Intrinsic quality factor of a silicon disk from linewidth and dip depth

The width and depth of a transmission dip fix two decay rates, but they don't say which rate belongs to the disk and which to the bus waveguide. This page works through a data set that settles the question, then finds the intrinsic quality factor, the coupling quality factor and the propagation loss, each with its uncertainty.

1. Data

The readings are made for this exercise and rounded as data are. Two silicon disks of the same design each couple to one bus waveguide. Disk 2 has the wider gap to its bus.

Disk 1: resonance frequency f₀ = 193.41 THz, linewidth Γ = 645 MHz, dip depth D = 1.00 dB
Disk 2: linewidth Γ = 626 MHz, dip depth D = 0.51 dB
Both disks: rim radius R = 10.00 µm, free spectral range FSR = 1.290 THz

Standard uncertainties are σ_Γ = 3 MHz for each linewidth, σ_D = 0.05 dB for each depth and σ_FSR = 0.002 THz. All errors are independent. f₀ and R are taken as exact.

Conventions:
• T is the transmitted power divided by its off-resonance value, and Tmin is T on resonance.
• D = −10 log₁₀ Tmin, so D is positive.
• Γ is the full width in ordinary frequency at half the depth on the linear scale, where T = (1 + Tmin)/2. For disk 1 this level lies 0.471 dB below the baseline.
• FSR is half the frequency distance between the two neighbours of the resonance in the same mode family.

2. Model

One travelling mode is excited, the response is linear, and the coupler has no loss or reflection. The mode amplitude a is scaled so that |a|² is the stored energy, and |s|² is the incident power. Energy leaves at the rate κᵢ through absorption, scattering and radiation, and at the rate κₑ into the bus. With time dependence exp(−iωt),

da/dt = −iω₀a − (κ/2)a + √κₑ s,  κ = κᵢ + κₑ
s_out = s − √κₑ a

In the steady state, with Δ = ω − ω₀,

a = √κₑ s / (κ/2 − iΔ)
s_out/s = 1 − κₑ/(κ/2 − iΔ)

The squared magnitude is

T = [Δ² + (κᵢ − κₑ)²/4] / [Δ² + κ²/4]
1 − T = κᵢκₑ / [Δ² + κ²/4]

The depth 1 − T falls to half its peak at Δ = ±κ/2. The full width is therefore κ in angular frequency, and Γ = κ/2π. The loaded quality factor is Q_L = ω₀/κ = f₀/Γ. For disk 1, Q_L = 2.999 × 10⁵.

On resonance, define

u = √Tmin = |κᵢ − κₑ|/(κᵢ + κₑ) = 10^(−D/20)

The sum of the two rates and the size of their difference are now known. Write Γᵢ = κᵢ/2π and Γₑ = κₑ/2π. One of these is the larger value P, and the other is the smaller value M:

P = Γ(1 + u)/2
M = Γ(1 − u)/2

If κₑ < κᵢ (undercoupled), Γᵢ = P and Qᵢ = f₀/Γᵢ = 2Q_L/(1 + u).
If κₑ > κᵢ (overcoupled), Γᵢ = M and Qᵢ = 2Q_L/(1 − u).

Exchanging κᵢ and κₑ leaves T unchanged at every Δ. The power spectrum of one disk can't separate the two cases, however well it is measured.

The two candidates for Qᵢ draw together as the dip deepens, approaching 2Q_L from opposite sides. They are plotted against D with f₀ = 193.41 THz and Γ = 645 MHz held fixed. At the depth of disk 1, D = 1.00 dB, they still differ by a factor of 17.4.

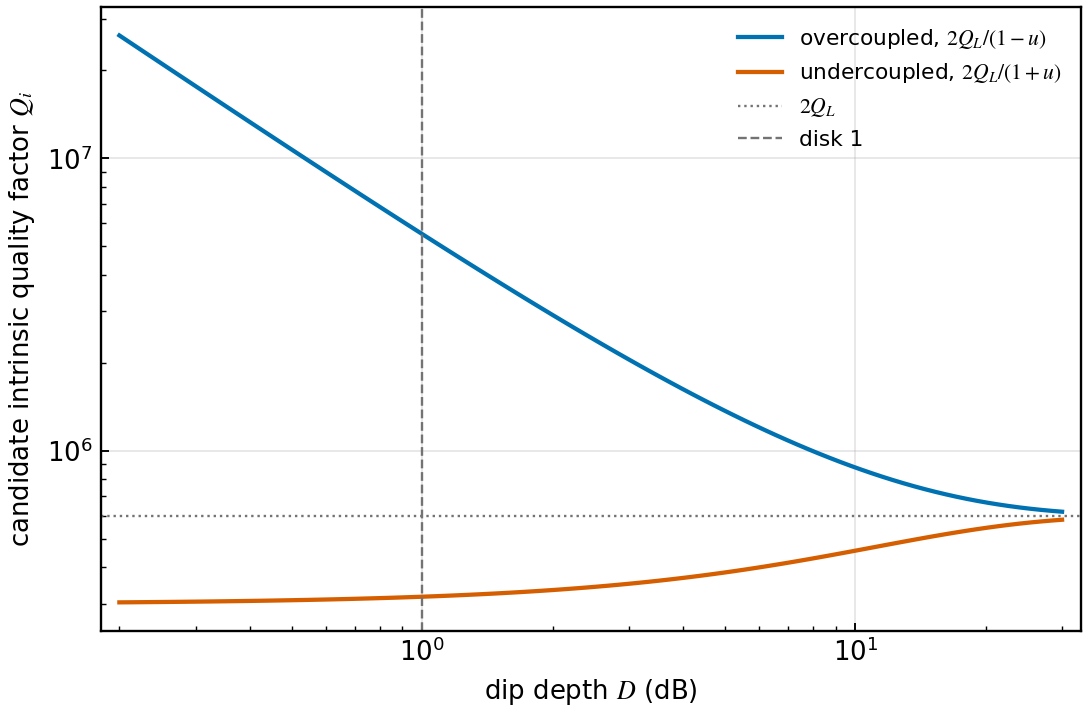

3. Errors of the two candidate widths

From u = 10^(−D/20) follows du/dD = −g u, with g = ln 10/20 per dB. To first order,

σ_P² = [(1 + u)/2]² σ_Γ² + [gΓu/2]² σ_D²
σ_M² = [(1 − u)/2]² σ_Γ² + [gΓu/2]² σ_D²

The candidates are:

Disk 1: P = 609.9 ± 3.3 MHz, M = 35.1 ± 1.7 MHz
Disk 2: P = 608.2 ± 3.4 MHz, M = 17.8 ± 1.7 MHz

4. Which candidate is intrinsic?

The added premise is that the two disks have the same Γᵢ and that the gap changes Γₑ alone. The correct assignment must then give equal intrinsic widths. Errors of different disks are independent, so the variance of a difference is the sum of the two variances.

Intrinsic widths compared: difference, and its standard uncertainty
P of disk 1 and P of disk 2: 1.8 MHz, ± 4.7 MHz
M of disk 1 and M of disk 2: 17.2 MHz, ± 2.4 MHz
P of disk 1 and M of disk 2: 592.1 MHz, ± 3.7 MHz
M of disk 1 and P of disk 2: 573.1 MHz, ± 3.8 MHz

The first pair agrees within one standard uncertainty. Each of the other three differs by more than five. Both disks are therefore assigned to the undercoupled case. The coupling widths are then the M values, and the smaller one belongs to disk 2, as its wider gap requires.

5. Quality factors of disk 1

Qᵢ = 2Q_L/(1 + u) = 3.171 × 10⁵
Qₑ = f₀/Γₑ = 2Q_L/(1 − u) = 5.51 × 10⁶

Logarithmic derivatives give the relative errors:

(σ_Qi/Qᵢ)² = (σ_Γ/Γ)² + [g u/(1 + u)]² σ_D²
(σ_Qe/Qₑ)² = (σ_Γ/Γ)² + [g u/(1 − u)]² σ_D²

They amount to 0.54 % for Qᵢ and 4.7 % for Qₑ. The linewidth term is the larger one for Qᵢ, and the depth term is the larger one for Qₑ. The same depth error enters Qₑ more strongly by the factor (1 + u)/(1 − u) = 17.4.

To check the linear step for Qₑ, shift D by one standard uncertainty and use the full formula. A depth of 1.05 dB gives Qₑ = 5.27 × 10⁶, and a depth of 0.95 dB gives 5.79 × 10⁶. The linear shift for the same change of D is ± 2.6 × 10⁵.

6. Propagation loss

Let α be the power attenuation coefficient per unit length along the rim, and let n_g be the group index referred to the same length. Energy travels at c/n_g, so

κᵢ = αc/n_g

Since κᵢ = 2πc/(λQᵢ), with λ = c/f₀ the vacuum wavelength,

α = 2πn_g/(λQᵢ)

The free spectral range supplies n_g. Resonances satisfy 2πRβ = 2πm, where β is the propagation constant along the rim and m is an integer. Take β as linear in ω across the three neighbouring resonances, with slope n_g/c. Then

FSR = c/(2πR n_g)
n_g = 3.699

Inserting n_g into the loss formula gives a form that uses the readings directly:

α = Γᵢ/(R · FSR)

For disk 1, α = 0.473 cm⁻¹. Multiplication by 10 log₁₀ e converts this to 2.05 dB/cm. The error of FSR is independent of the others, so

(σ_α/α)² = (σ_Qi/Qᵢ)² + (σ_FSR/FSR)²

which gives a relative uncertainty of 0.56 %.

7. Result for disk 1

Qᵢ = 3.171 × 10⁵ ± 1700
Qₑ = 5.51 × 10⁶ ± 2.6 × 10⁵
α = 2.05 ± 0.012 dB/cm

Putting Qᵢ and Qₑ back into T reproduces the linewidth and the dip depth of disk 1. The overcoupled formula would have returned the value of Qₑ as the intrinsic quality factor and understated the loss by the factor 17.4. The comparison with disk 2 rules out that reading under the premise of equal intrinsic widths.